\section*{Reduced secondary-electron yield curve}

\paragraph{Conventions.} Primary electrons of landing energy $E$ strike a flat surface at normal incidence. The depth $z$ is counted inward from the surface. The yield $\delta$ is the mean number of emitted secondary electrons per primary; backscattered primaries are left out of the model. The solid is thicker than the primary range $R$.

\paragraph{Premises.} The primary loses its energy uniformly over $0<z<R$. One internal secondary is produced per energy $\varepsilon$ lost. A secondary produced at depth $z$ escapes with probability $B\exp(-z/l)$, where $l$ is the escape length. The range obeys $R=KE^n$ with $n>1$. The quantities $\varepsilon$, $B$, $l$, $K$ and $n$ do not depend on $E$.

\paragraph{Result.} The yield is
\begin{equation}
\delta(E)=B\,\frac{E}{\varepsilon}\,\frac{l}{R}\left[1-\exp\left(-\frac{R}{l}\right)\right].
\label{yield}
\end{equation}
It has one maximum, $\delta_m$ at $E_m$. There the ratio $x=R/l$ takes the value $x_m$, the positive root of
\begin{equation}
\left(1-\frac1n\right)\left(\exp x_m-1\right)=x_m .
\label{maximum}
\end{equation}
With $u=E/E_m$ the yield takes the reduced form
\begin{equation}
\frac{\delta}{\delta_m}=A\,u^{1-n}\left[1-\exp\left(-x_m u^n\right)\right],\qquad
A=\frac{1}{1-\exp(-x_m)} .
\label{reduced}
\end{equation}
For an assumed range exponent $n=1.35$ this reads, with rounded coefficients,
\begin{equation}
\frac{\delta}{\delta_m}\approx 1.11\,u^{-0.35}\left[1-\exp\left(-2.3\,u^{1.35}\right)\right].
\end{equation}
For a second assumed exponent, $n=1.67$, the root is $x_m=1.61$.

The problems below prove these statements in order and then apply them to a model copper line.

\subsection*{Problem 1. Yield for uniform dissipation}

Derive the yield \eqref{yield} from the premises, for a given range $R$.

\paragraph{Solution.} The yield is the depth integral of the production density times the escape probability:
\begin{equation}
\delta=\int_0^R \frac{E}{\varepsilon R}\,B\exp\left(-\frac zl\right)dz .
\label{integral}
\end{equation}

\emph{Proof.} Uniform dissipation means that the energy lost per unit depth is $E/R$ for $0<z<R$ and zero beyond. Division by $\varepsilon$ gives the number of internal secondaries per unit depth, $E/(\varepsilon R)$. Each of them escapes with probability $B\exp(-z/l)$, which gives \eqref{integral}. The elementary integral
\begin{equation}
\int_0^R\exp\left(-\frac zl\right)dz=l\left[1-\exp\left(-\frac Rl\right)\right]
\end{equation}
turns it into \eqref{yield}.

\subsection*{Problem 2. Limits and logarithmic slope}

Insert $R=KE^n$. Find the yield for $R\ll l$ and for $R\gg l$, and find the slope of $\ln\delta$ against $\ln E$.

\paragraph{Solution.} The leading forms are
\begin{equation}
\delta\to\frac{BE}{\varepsilon}\quad(R/l\to0),\qquad
\delta\to\frac{Bl}{\varepsilon K}\,E^{1-n}\quad(R/l\to\infty),
\label{limits}
\end{equation}
and the slope at any energy is
\begin{equation}
\frac{d\ln\delta}{d\ln E}=1-n+n\,h(x),\qquad h(x)=\frac{x}{\exp x-1},\qquad x=\frac{KE^n}{l}.
\label{slope}
\end{equation}

\emph{Proof.} In terms of $x$ the yield is
\begin{equation}
\delta=\frac{BE}{\varepsilon}\,\frac{1-\exp(-x)}{x}.
\end{equation}
As $x\to0$ the last fraction tends to 1, which gives the first limit: every internal secondary is then produced close to the surface on the scale of $l$. As $x\to\infty$ the numerator tends to 1, and $1/x=l/(KE^n)$ gives the second limit.

For the slope, take the logarithm:
\begin{equation}
\ln\delta=\ln\frac{B}{\varepsilon}+\ln E-\ln x+\ln\left[1-\exp(-x)\right].
\end{equation}
Since $d\ln x/d\ln E=n$, the second and third terms contribute $1-n$. The last term contributes
\begin{equation}
n\,x\,\frac{\exp(-x)}{1-\exp(-x)}=\frac{n\,x}{\exp x-1}=n\,h(x),
\end{equation}
which completes \eqref{slope}.

\subsection*{Problem 3. The maximum}

Show that the yield has one maximum for $n>1$ and none for $0<n\le1$. Find the condition that fixes it.

\paragraph{Solution.} For $n>1$ the maximum lies where
\begin{equation}
h(x_m)=\frac{n-1}{n},
\label{hmax}
\end{equation}
which is equation \eqref{maximum} in another arrangement. Its numerical roots are $x_m=2.283$ for $n=1.35$ and $x_m=1.614$ for $n=1.67$.

\emph{Proof.} The derivative of $h$ is
\begin{equation}
h'(x)=\frac{\exp x-1-x\exp x}{(\exp x-1)^2}
=-\frac{1}{(\exp x-1)^2}\int_0^x t\exp t\,dt .
\label{hprime}
\end{equation}
The integral is positive for $x>0$, so $h$ decreases strictly. It starts from $h\to1$ at $x\to0$ and tends to 0 as $x\to\infty$.

For $n>1$ the number $(n-1)/n$ lies between 0 and 1. Hence $h$ passes through it once. By \eqref{slope} the slope of the yield is positive below this point and negative above it, so the point is the maximum and there is no other stationary point. Multiplying \eqref{hmax} by $\exp x_m-1$ gives \eqref{maximum}. The root $x=0$ of \eqref{maximum} is introduced by this multiplication and is discarded.

For $0<n\le1$ the term $1-n$ is not negative and $n\,h(x)$ is positive. The slope is then positive at every energy, and the yield has no maximum.

\subsection*{Problem 4. Depth of origin of the emitted electrons}

Find the mean depth $\langle z\rangle$ at which the emitted secondaries were produced, and evaluate it at the yield maximum.

\paragraph{Solution.} The mean depth and its value at the maximum are
\begin{equation}
\langle z\rangle=l\left[1-h(x)\right],\qquad \langle z\rangle_m=\frac{l}{n}.
\label{depth}
\end{equation}

\emph{Proof.} The emitted electrons have the depth weight $\exp(-z/l)$ on $0<z<R$, because the production density is constant there. Therefore
\begin{equation}
\langle z\rangle=\frac{\int_0^R z\exp(-z/l)\,dz}{\int_0^R\exp(-z/l)\,dz}
=l\,\frac{1-(1+x)\exp(-x)}{1-\exp(-x)} .
\end{equation}
Separating the part without the factor $x$ gives
\begin{equation}
\langle z\rangle=l\left[1-\frac{x\exp(-x)}{1-\exp(-x)}\right]=l\left[1-h(x)\right].
\end{equation}
At the maximum, \eqref{hmax} gives $1-h=1/n$.

Combining \eqref{depth} with \eqref{slope} yields
\begin{equation}
\frac{d\ln\delta}{d\ln E}=1-n\,\frac{\langle z\rangle}{l}.
\end{equation}
A rise in energy increases the number of internal secondaries in proportion to $E$, and it also moves their origin deeper. The two effects balance when the mean depth of origin equals $l/n$.

\subsection*{Problem 5. The reduced curve}

Eliminate $B$, $\varepsilon$, $l$ and $K$ in favour of $E_m$ and $\delta_m$.

\paragraph{Solution.} The result is \eqref{reduced}. The maximum yield itself is
\begin{equation}
\delta_m=\frac{BE_m}{\varepsilon}\,\frac{1-\exp(-x_m)}{x_m}
=\frac{BE_m}{\varepsilon}\,\frac{n}{n-1}\,\exp(-x_m).
\label{deltam}
\end{equation}

\emph{Proof.} At the maximum $KE_m^n=x_ml$. At any other energy
\begin{equation}
x=\frac{KE^n}{l}=x_m\left(\frac{E}{E_m}\right)^n=x_mu^n .
\end{equation}
Dividing the yield at $E$ by the yield at $E_m$ cancels $B/\varepsilon$:
\begin{equation}
\frac{\delta}{\delta_m}=u\,\frac{x_m}{x_mu^n}\,
\frac{1-\exp(-x_mu^n)}{1-\exp(-x_m)} ,
\end{equation}
which is \eqref{reduced}. The second form of \eqref{deltam} follows from
\begin{equation}
\frac{1-\exp(-x_m)}{x_m}=\frac{\exp(-x_m)}{h(x_m)}
\end{equation}
together with \eqref{hmax}.

Since $x_m$ depends on $n$ alone, so do $A$ and the whole reduced curve. Two solids that satisfy the premises with the same $n$ share one curve, whatever their values of $B$, $\varepsilon$, $l$ and $K$. This is the sense in which the curve is universal. Its coefficients for the two assumed exponents are:

\begin{center}
\begin{tabular}{ccc}
$n$ & $x_m$ & $A$\\ \hline
1.35 & 2.283 & 1.114\\
1.67 & 1.614 & 1.249
\end{tabular}
\end{center}

\subsection*{Problem 6. Width of the maximum}

Expand the logarithm of the reduced yield about $u=1$ to second order in $\ln u$.

\paragraph{Solution.} The expansion is
\begin{equation}
\ln\frac{\delta}{\delta_m}=-\frac{\kappa}{2}(\ln u)^2+O\left((\ln u)^3\right),\qquad
\kappa=(n-1)(n\,x_m-1).
\label{curvature}
\end{equation}
The curvature is $\kappa=0.729$ for $n=1.35$ and $\kappa=1.14$ for $n=1.67$. The larger exponent gives the sharper maximum on a logarithmic energy scale.

The sharpening of the maximum with the exponent is seen in the full reduced yield \eqref{reduced}, plotted against $u=E/E_m$ on a logarithmic scale for $n=1.35$ and $n=1.67$. Both curves reach 1 at $u=1$, and the curve for the larger exponent lies lower on either side.

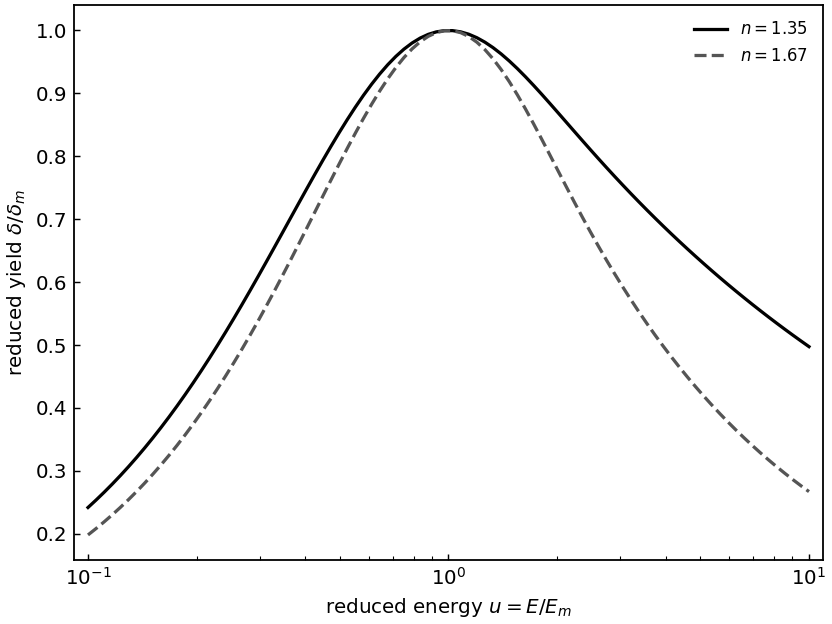

\emph{Proof.} The constant term vanishes because $\delta=\delta_m$ at $u=1$, and the linear term vanishes because this point is the maximum. Differentiating \eqref{slope} once more with respect to $\ln E$ gives
\begin{equation}
\frac{d^2\ln\delta}{d(\ln E)^2}=n^2x\,h'(x).
\end{equation}
From \eqref{hprime}, $x\,h'=h-h^2\exp x$. The definition of $h$ gives $\exp x=1+x/h$, so that
\begin{equation}
x\,h'=h\,(1-h-x).
\end{equation}
At the maximum $h=(n-1)/n$ and $1-h=1/n$. Hence
\begin{equation}
n^2x_mh'(x_m)=n(n-1)\left(\frac1n-x_m\right)=-(n-1)(n\,x_m-1)=-\kappa .
\end{equation}
Since $h'<0$, the curvature parameter $\kappa$ is positive.

As a numerical instance, take $u=1.2$ and $n=1.35$. The quadratic term alone gives $\delta/\delta_m=0.9880$, and the reduced curve gives $0.9884$.

\subsection*{Problem 7. A model copper line}

A flat, wide copper line is modelled with an assumed yield maximum at $E_m=600$ eV, an assumed maximum yield $\delta_m=1.3$, an assumed escape length $l=1.5$ nm and an assumed thickness of 100 nm. The two assumed exponents from above are both considered. All results below belong to this model and are not measured properties of copper.

\begin{enumerate}
\item Find the range at the maximum, the mean depth of origin there and the ratio $\varepsilon/B$, for $n=1.35$.
\item Find the yield at 300, 1000 and 3000 eV.
\item Find the energies at which $\delta=1$.
\item The line is electrically isolated and a beam lands on it with 1800 eV while the line is at zero potential. Find the final potential for $n=1.35$.
\end{enumerate}

\paragraph{Solution.}

\emph{Part 1.} For $n=1.35$ the range at the maximum is
\begin{equation}
R_m=x_ml=3.42\ \text{nm},
\end{equation}
and the mean depth of origin is $l/n=1.11$ nm. Solving \eqref{deltam} for the ratio of production energy to surface escape probability gives
\begin{equation}
\frac{\varepsilon}{B}=\frac{E_m}{\delta_m}\,\frac{1-\exp(-x_m)}{x_m}=182\ \text{eV}.
\end{equation}
At 3000 eV the range $R=x_ml\,u^n$ is 30.1 nm for $n=1.35$ and 35.6 nm for $n=1.67$. Both values are below the thickness of the line. As $R$ increases with $E$, the premise of a solid thicker than $R$ is met at every energy used here.

\emph{Part 2.} Equation \eqref{reduced}, multiplied by $\delta_m$, gives:

\begin{center}
\begin{tabular}{ccc}
$E$ (eV) & $\delta$ for $n=1.35$ & $\delta$ for $n=1.67$\\ \hline
300 & 1.09 & 1.03\\
1000 & 1.20 & 1.13\\
3000 & 0.824 & 0.552
\end{tabular}
\end{center}

At each of the three energies the larger exponent gives the smaller yield.

\emph{Part 3.} By Problem 3 the yield rises strictly from 0 to $\delta_m$ below $E_m$. Above $E_m$ it falls strictly, and by \eqref{limits} it tends to 0. As $\delta_m>1$, the condition $\delta=1$ has one solution $E_{\mathrm I}<E_m$ and one solution $E_{\mathrm{II}}>E_m$. They are the roots of
\begin{equation}
\delta_m A\,u^{1-n}\left[1-\exp(-x_mu^n)\right]=1 .
\label{crossover}
\end{equation}
The numerical solutions are:

\begin{center}
\begin{tabular}{ccc}
$n$ & $E_{\mathrm I}$ (eV) & $E_{\mathrm{II}}$ (eV)\\ \hline
1.35 & 254.3 & 1726.2\\
1.67 & 287.3 & 1227.4
\end{tabular}
\end{center}

The bracket in \eqref{crossover} is less than 1, which gives an upper bound in closed form:
\begin{equation}
E_{\mathrm{II}}<E_m\,(A\,\delta_m)^{1/(n-1)} .
\end{equation}
For $n=1.35$ the bound is 1726.5 eV.

\emph{Part 4.} The final potential is
\begin{equation}
V_\infty=\frac{E_{\mathrm{II}}-E_0}{q}=-73.8\ \text{V},
\end{equation}
where $E_0$ is the landing energy at zero line potential and $q>0$ is the elementary charge.

\emph{Proof.} Let the line have a constant capacitance $C$ to surroundings at zero potential, and let no charge leak away. Let the incident beam current have constant magnitude $I>0$, and let every emitted secondary leave the line for good. Each primary brings the charge $-q$, and the secondaries remove $-q\delta$ on average. The line potential $V$ and the landing energy $E$ then obey
\begin{equation}
C\,\frac{dV}{dt}=I\,(\delta-1),\qquad E=E_0+qV .
\end{equation}
Eliminating $V$ gives
\begin{equation}
\frac{dE}{dt}=\frac{qI}{C}\left[\delta(E)-1\right].
\end{equation}
The initial energy $E_0$ lies above $E_{\mathrm{II}}$, where $\delta<1$. The landing energy therefore decreases. It cannot cross $E_{\mathrm{II}}$, because that energy is a stationary solution of this first-order equation with a smooth right-hand side. No other stationary energy lies between $E_{\mathrm{II}}$ and $E_0$, so $E$ tends to $E_{\mathrm{II}}$ and $V$ tends to $V_\infty$.